## Surface strain of a copper layer on a bent polymer sheet

**Result.** A film of thickness $h_f$ on a foil of thickness $h_s$ is bent with the film outside. With $n=h_f/h_s$ and $m=E'_f/E'_s$, the strain at its outer surface is

$$\varepsilon=\frac{h_f+h_s}{2R}\,\frac{1+2n+mn^2}{(1+n)(1+mn)}.$$

Here $R$ is the radius to the neutral plane, $E'=E/(1-\nu^2)$ is the plane-strain modulus, and tension is positive. The premises are perfectly bonded, isotropic, linearly elastic layers, initially flat and stress-free, in pure bending with no net axial force and no strain along the bending axis. Changes of layer thickness during bending are neglected.

With $u=1+mn$, two equivalent forms are

$$\varepsilon=\frac{1}{2R}\left[h_f+\frac{h_s+h_f}{u}\right]=\frac{h_s}{2Rm}\left[u+\frac{m-1}{u}\right].$$

For $m>2$ and fixed $h_s$, $m$ and $R$, thickening the film lowers $\varepsilon$ until $u=\sqrt{m-1}$ and raises it thereafter.

**Question.** A continuous copper trace layer with $h_f=$ 3 µm lies on a liquid-crystal polymer sheet with $h_s=$ 50 µm, bent to $R=$ 20 mm. How does $\varepsilon$ respond when one parameter is changed and the others are held?

The sheet is modelled as isotropic with an assumed $E'_s=$ 5 GPa. Copper is modelled as a randomly oriented polycrystal with compiled room-temperature constants (Blaschke) $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. With $D=C_{11}-C_{12}$, its bulk modulus $\kappa$ and Hill-average shear modulus $G$ are

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac12\left[\frac{D+3C_{44}}5+\frac{5DC_{44}}{4C_{44}+3D}\right].$$

Then $E'_f=4G(3\kappa+G)/(3\kappa+4G)=$ 145 GPa and $m=$ 29.0.

**Prediction by reasoning**

- **Radius halved:** $\varepsilon\propto1/R$, so it doubles.
- **Sheet modulus doubled:** $m$ halves and $1/u$ grows by less than a factor 2. The strain rises by less than that factor.
- **Sheet thickness doubled:** $n$ halves on the falling branch, so the bracket in $u$ grows while $h_s$ doubles. The strain more than doubles. It stays below four times its start, because $h_s+h_f$ and $1/u$ each less than double.
- **Film thickness doubled:** $u$ stays below $\sqrt{m-1}$, so the strain falls. It stays above half its start, because $1/u$ falls by less than a factor 2.
- **Film thickened to 18 µm:** equal strains occur at $u$ and $(m-1)/u$. The new thickness lies beyond the equal-strain value of 15.9 µm, so the strain rises.

**Calculation**

| Change | $\varepsilon$ (%) | Ratio to start |
|---|---:|---:|
| None | 0.0559 | 1 |
| $R$ halved | 0.112 | 2 |
| $E'_s$ doubled | 0.0784 | 1.40 |
| $h_s$ doubled | 0.145 | 2.60 |
| $h_f$ doubled | 0.0463 | 0.828 |
| $h_f$ raised to 18 µm | 0.0599 | 1.07 |

In this model the minimum over film thickness lies at $h_f=h_s(\sqrt{m-1}-1)/m=$ 7.40 µm.

Compared with the starting film of 3 µm, a thicker film has a lower surface strain only up to 15.9 µm; beyond that its strain is higher. The plot shows $\varepsilon$ against $h_f$ with $h_s=$ 50 µm, $R=$ 20 mm and $m=$ 29.0 held fixed. The curve falls steeply for thin films and rises more gently beyond the minimum.

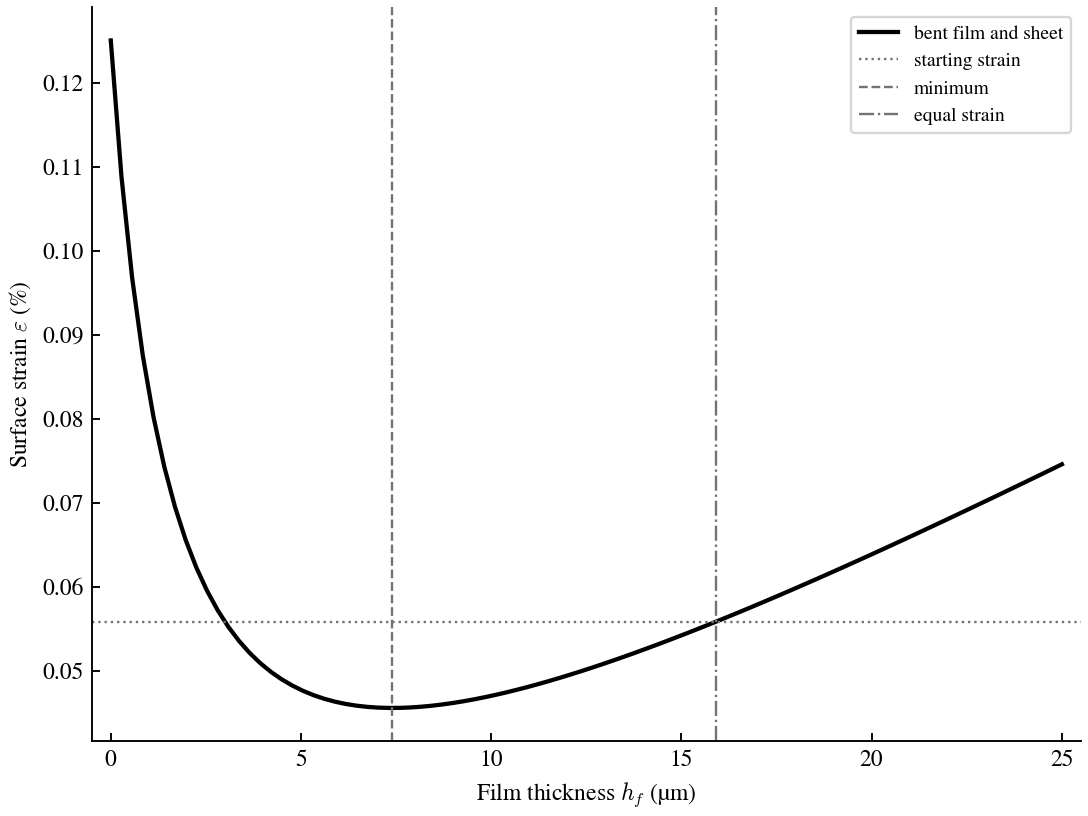

**Proof.** Measure $y$ from the interface towards the film. The strain is $(y-y_0)/R$, and zero axial force requires

$$E'_s\int_{-h_s}^{0}(y-y_0)\,dy+E'_f\int_0^{h_f}(y-y_0)\,dy=0.$$

Hence

$$y_0=\frac{h_s(mn^2-1)}{2(1+mn)},\qquad
\varepsilon=\frac{h_f-y_0}{R}=\frac{h_s}{2R}\,\frac{1+2n+mn^2}{1+mn}.$$

Substituting $h_s=(h_f+h_s)/(1+n)$ gives the result. The first equivalent form follows from $1+2n+mn^2=n(1+mn)+(1+n)$. The second follows from $n=(u-1)/m$, which turns the numerator into $(u^2+m-1)/m$. The derivative of its bracket, $1-(m-1)/u^2$, changes from negative to positive at $u=\sqrt{m-1}$, which proves the minimum.